## Conventions

The orbitals $|n(Q)\rangle$ are orthonormal, nondegenerate along the path unless stated, and satisfy $h(Q)|n(Q)\rangle=e_n(Q)|n(Q)\rangle$. The Hermitian one-electron Hamiltonian $h$ depends smoothly on one mass-weighted configuration coordinate $Q$. Its kinetic energy is $\dot Q^2/2$, so $Q$ has the unit amu$^{1/2}$ Å. The origin $Q=0$ is the equilibrium geometry before capture. The label $i$ denotes a valence-band state and $f$ the localised defect orbital. Many-electron states are determinants that differ in one orbital, so the coupling between them is, up to a phase, the one-electron element

$$W_{if}=\langle i|\partial_Q h|f\rangle\big|_{Q=0}.$$

In hole capture an electron passes from $f$ to the empty state $i$. The rate contains $|W_{if}|^2$, which is the same for both directions.

## Problem 1. From a force operator to an overlap

Express $W_{if}$ through the change of the defect orbital with $Q$.

**Solution.** Differentiation of $h|f\rangle=e_f|f\rangle$ gives

$$(\partial_Q h)|f\rangle+h|\partial_Q f\rangle=(\partial_Q e_f)|f\rangle+e_f|\partial_Q f\rangle .$$

Project on $\langle i|$ with $i\neq f$. Orthogonality removes the term with $\partial_Q e_f$, and $\langle i|h=e_i\langle i|$. Hence

$$\boxed{W_{if}=(e_f-e_i)\,\langle i|\partial_Q f\rangle}$$

A phase change $|f\rangle\to e^{i\alpha(Q)}|f\rangle$ adds a term proportional to $\alpha'\langle i|f\rangle=0$ and multiplies $W_{if}$ by a phase. Thus $|W_{if}|^2$ does not depend on the phase convention.

## Problem 2. A finite displacement

Let $s(Q)=\langle i(0)|f(Q)\rangle$ be known at $Q=\pm\delta$. Obtain $W_{if}$, and find the leading error for two coupled states.

**Solution.** Fix the phases by $\langle f(0)|f(\pm\delta)\rangle>0$. Since $s(0)=0$ and $s'(0)=\langle i|\partial_Q f\rangle$, the central difference gives

$$W_{if}=(e_f-e_i)\,\frac{s(\delta)-s(-\delta)}{2\delta}+O(\delta^2),$$

with the energies taken at $Q=0$.

For the error, take the two-state Hamiltonian

$$h(Q)=\begin{pmatrix}0&\lambda Q\\ \lambda Q&\varepsilon\end{pmatrix},\qquad \varepsilon>0,$$

in the basis $(i,f)$. Its upper eigenvector is $(\sin\theta,\cos\theta)$ with $\tan2\theta=2x$ and $x=\lambda Q/\varepsilon$. Therefore

$$s=\sin\!\left(\tfrac12\arctan 2x\right)=x-\tfrac32x^3+O(x^5).$$

The slope at the origin returns $W_{if}=\varepsilon(\lambda/\varepsilon)=\lambda$. At finite $\delta$ the difference formula gives $\lambda(1-\tfrac32x^2)$ to this order, with $x=\lambda\delta/\varepsilon$.

## Problem 3. Dependence on the supercell volume

One defect sits in a periodic cell of volume $V$. How does $W_{if}$ depend on $V$?

**Solution.** Write the normalised band state as $\psi_i=V^{-1/2}\varphi_i$. The premises are:

1. The function $(\partial_Q h)\psi_f$ vanishes outside a finite core that fits into each cell considered, and inside the core it does not depend on $V$.
2. Inside the core $\varphi_i$ does not depend on $V$. The centre is taken neutral before capture, so its potential has no monopole tail.

Then

$$W_{if}=V^{-1/2}w_i,\qquad w_i=\int_{\rm core}\varphi_i^*\,(\partial_Q h)\,\psi_f\,d^3r ,$$

and $V|W_{if}|^2=|w_i|^2$ does not depend on $V$. If $e_f-e_i$ is also independent of $V$, the overlap derivative has the same factor $V^{-1/2}$.

A lattice model shows both statements. A crystal of $N$ cells has one band orbital per cell. A defect orbital $|d\rangle$ of energy $e_d$ outside the band couples to the band orbital of one cell with strength $\lambda Q$. At $Q=0$ the eigenstates are $|d\rangle$ and the Bloch states $|k\rangle$, each with weight $1/N$ on that cell. With the origin in that cell,

$$W_{kd}=\frac{\lambda}{\sqrt N},\qquad \langle k|\partial_Q d\rangle=\frac{\lambda}{\sqrt N\,(e_d-e_k)} .$$

Since $V$ is proportional to $N$, both elements scale as $V^{-1/2}$.

## Problem 4. The capture coefficient

Define the capture coefficient $C$ by the rate $Cp$ per empty centre at hole density $p$. Derive $C$ from the rate $r$ in a cell with one hole and one centre.

**Solution.** One hole in the cell means $p=1/V$. Thus $r=C/V$, or $C=Vr$.

Let $g$ be the number of equivalent final configurations, and let the spin factor be one. The static coupling linear in $Q$ is $W_{if}Q$. Fermi's golden rule, for weak coupling and thermal initial vibrations, gives

$$C=gV\frac{2\pi}{\hbar}|W_{if}|^2\,G,$$

$$G=\sum_{m,n}P_m\,|\langle\chi_{im}|Q|\chi_{fn}\rangle|^2\,\delta(\Delta E+E_{im}-E_{fn}).$$

Here $P_m$ is the thermal population of the initial vibrational level $m$. The energies $E_{im}$ and $E_{fn}$ are counted from the minima of their own potential curves. The initial minimum lies $\Delta E$ above the final one.

Inserting Problem 3,

$$\boxed{C=g\,\frac{2\pi}{\hbar}\,|w_i|^2\,G}$$

This is independent of $V$ when $g$ and the vibrational quantities in $G$ are independent of $V$. The factor $V$ from the hole density cancels the factor $1/V$ from the band-state normalisation.

## Problem 5. The vibronic sum

Both curves are harmonic with frequency $\Omega$, and the final minimum lies at $\Delta Q$. Let $\Delta E=p\hbar\Omega$ with integer $p$; from here on $p$ denotes this number of quanta. Replace each delta function by a centred box of width $\hbar\Omega$ and unit area. Evaluate $G$.

**Solution.** Define the Huang–Rhys factor $S=\Omega\,\Delta Q^2/(2\hbar)$. The vibrational Hamiltonians, each counted from its own minimum, differ by

$$H_f-H_i=-\Omega^2\Delta Q\,Q+\tfrac12\Omega^2\Delta Q^2 .$$

Take the element between $\langle\chi_{im}|$ and $|\chi_{fn}\rangle$. The left side becomes $(n-m)\hbar\Omega\langle\chi_{im}|\chi_{fn}\rangle$, so

$$\langle\chi_{im}|Q|\chi_{fn}\rangle=\frac{\Delta Q}{2S}\,(S-n+m)\,\langle\chi_{im}|\chi_{fn}\rangle .$$

The box selects $n=m+p$. What remains is

$$R_p=\sum_mP_m|\langle\chi_{im}|\chi_{f,m+p}\rangle|^2 .$$

Its generating function is the thermal average

$$\sum_pR_pe^{-ip\Omega t}=\left\langle e^{iH_it/\hbar}e^{-iH_ft/\hbar}\right\rangle,$$

with the common zero-point energy cancelling. The final Hamiltonian is $H_f=DH_iD^\dagger$ with $D=e^{\sqrt S(a^\dagger-a)}$. Combining the two displacement operators and using $\langle e^{ua^\dagger-u^*a}\rangle=e^{-|u|^2(\bar n+1/2)}$ gives

$$\exp\!\left\{-S\left[2\bar n+1-(\bar n+1)e^{-i\Omega t}-\bar n e^{i\Omega t}\right]\right\},$$

where $\bar n=(e^{\hbar\Omega/k_BT}-1)^{-1}$. The expansion $e^{z(y+1/y)/2}=\sum_pI_p(z)y^p$ in modified Bessel functions then yields

$$R_p=e^{-S(2\bar n+1)}\left(\frac{\bar n+1}{\bar n}\right)^{p/2}I_p\!\left(2S\sqrt{\bar n(\bar n+1)}\right).$$

With the box height $1/(\hbar\Omega)$ and $\Delta Q^2/(4S^2)=\hbar/(2S\Omega)$,

$$\boxed{G_p=\frac{(p-S)^2}{2S\,\Omega^2}\,R_p}$$

The sum rule $\sum_p(p-S)^2R_p=S(2\bar n+1)$ reproduces the thermal mean square $\langle Q^2\rangle=\hbar(2\bar n+1)/(2\Omega)$.

## Problem 6. Three valence bands

Two band edges, $x$ and $y$, are degenerate. A third, $z$, lies lower in electron energy by $\Delta$. The bands have equal density-of-states masses, holes are nondegenerate, and $w_j$ is constant over the thermally occupied part of band $j$. Find the total capture coefficient.

**Solution.** A hole occupies one band state at a time, so the coefficients are averaged with the band populations. With $\zeta=e^{-\Delta/k_BT}$ the populations are

$$P_x=P_y=\frac1{2+\zeta},\qquad P_z=\frac{\zeta}{2+\zeta}.$$

A hole in band $z$ has the additional energy $\Delta$ and releases $\Delta E+\Delta$. For $\Delta=\hbar\Omega$ its channel has $p+1$ quanta. Hence

$$\boxed{C=gV\frac{2\pi}{\hbar}\,\frac{(|W_x|^2+|W_y|^2)G_p+\zeta|W_z|^2G_{p+1}}{2+\zeta}}$$

A unitary mixing of the degenerate pair leaves $|W_x|^2+|W_y|^2$ unchanged. The individual elements depend on the chosen basis, while $C$ does not.

If the splitting is set to zero in both the populations and the vibronic sums, the formula becomes $C=gV(2\pi/\hbar)\,G_p\,\tfrac13\sum_j|W_j|^2$. Omitting the factor $1/3$ would count three holes in the cell instead of one.

## Problem 7. A neutral centre in ZnO

Apply the result to a model centre in wurtzite ZnO at 300 K and test its dependence on the supercell.

**Data.** The compiled room-temperature lattice constants are $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780). The primitive cell has four atoms and volume $V_c=\tfrac{\sqrt3}{2}a^2c=$ 47.6 Å³.

The centre is a model with these assumed parameters:

- phonon energy $\hbar\Omega=$ 40 meV, Huang–Rhys factor $S=$ 10, $p=$ 25 and $g=$ 1;
- spin–orbit coupling set to zero, with a crystal-field offset $\Delta=\hbar\Omega$ that places band $z$ below the degenerate pair;
- displacement $\delta=$ 0.1 amu$^{1/2}$ Å in a cell of 72 atoms;
- half-differences $[s_j(\delta)-s_j(-\delta)]/2$ of 0.006, 0.005 and 0.004 for $j=x,y,z$.

The orbital separation at $Q=0$ is set equal to the vertical energy release, $e_f-e_j=(p_j-S)\hbar\Omega$, with $p_x=p_y=p$ and $p_z=p+1$.

**Solution.** The separations are 0.600 eV for the pair and 0.640 eV for band $z$. The defect level therefore lies 0.600 eV above the valence-band top, inside the compiled gap of 3.44 eV (Miglio 2020). The distance between the minima is $\Delta Q=\sqrt{2\hbar S/\Omega}=$ 1.45 amu$^{1/2}$ Å.

Problem 2 gives

- $|W_x|=$ 36 meV/(amu$^{1/2}$ Å),
- $|W_y|=$ 30 meV/(amu$^{1/2}$ Å),
- $|W_z|=$ 25.6 meV/(amu$^{1/2}$ Å).

For the largest overlap, the two-state model puts the relative finite-difference error at 5.4 × 10⁻⁵ to leading order.

The thermal overlap factors are $R_p=$ 1.89 × 10⁻⁴ and $R_{p+1}=$ 8.83 × 10⁻⁵. The populations are 0.452 for each band of the pair and 0.0962 for band $z$.

For the larger cells the elements follow from $W_j\propto V^{-1/2}$. The table lists $W_{xy}=[(|W_x|^2+|W_y|^2)/2]^{1/2}$ and $|W_z|$ in meV/(amu$^{1/2}$ Å).

| Atoms | $V$ (nm³) | $W_{xy}$ | $\lvert W_z\rvert$ | $C$ (cm³/s) |
|---|---|---|---|---|
| 72 | 0.857 | 33.1 | 25.6 | 4.67 × 10⁻¹¹ |
| 192 | 2.29 | 20.3 | 15.7 | 4.67 × 10⁻¹¹ |
| 576 | 6.86 | 11.7 | 9.05 | 4.67 × 10⁻¹¹ |

Band $z$ supplies 3.26 per cent of the capture coefficient. The matrix elements fall with cell size, while the model's coefficient stays at

$$C=gV\frac{2\pi}{\hbar}\sum_{j=x,y,z}P_j|W_j|^2G_{p_j},$$

which equals 4.67 × 10⁻¹¹ cm³/s for each of the three cells.

The capture coefficient $C$ is plotted against temperature, together with the contribution of band $z$. The lattice constants and matrix elements are held fixed, as are $\hbar\Omega=\Delta=$ 40 meV, $S=$ 10 and $p=$ 25. Both curves rise with temperature, and the contribution of band $z$ rises more steeply because its hole population also grows.

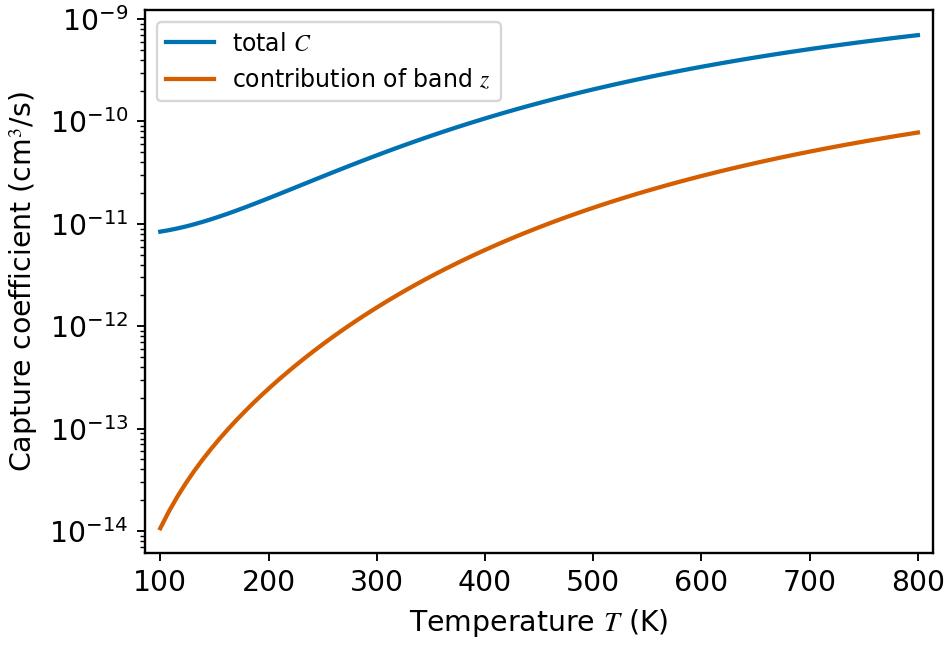

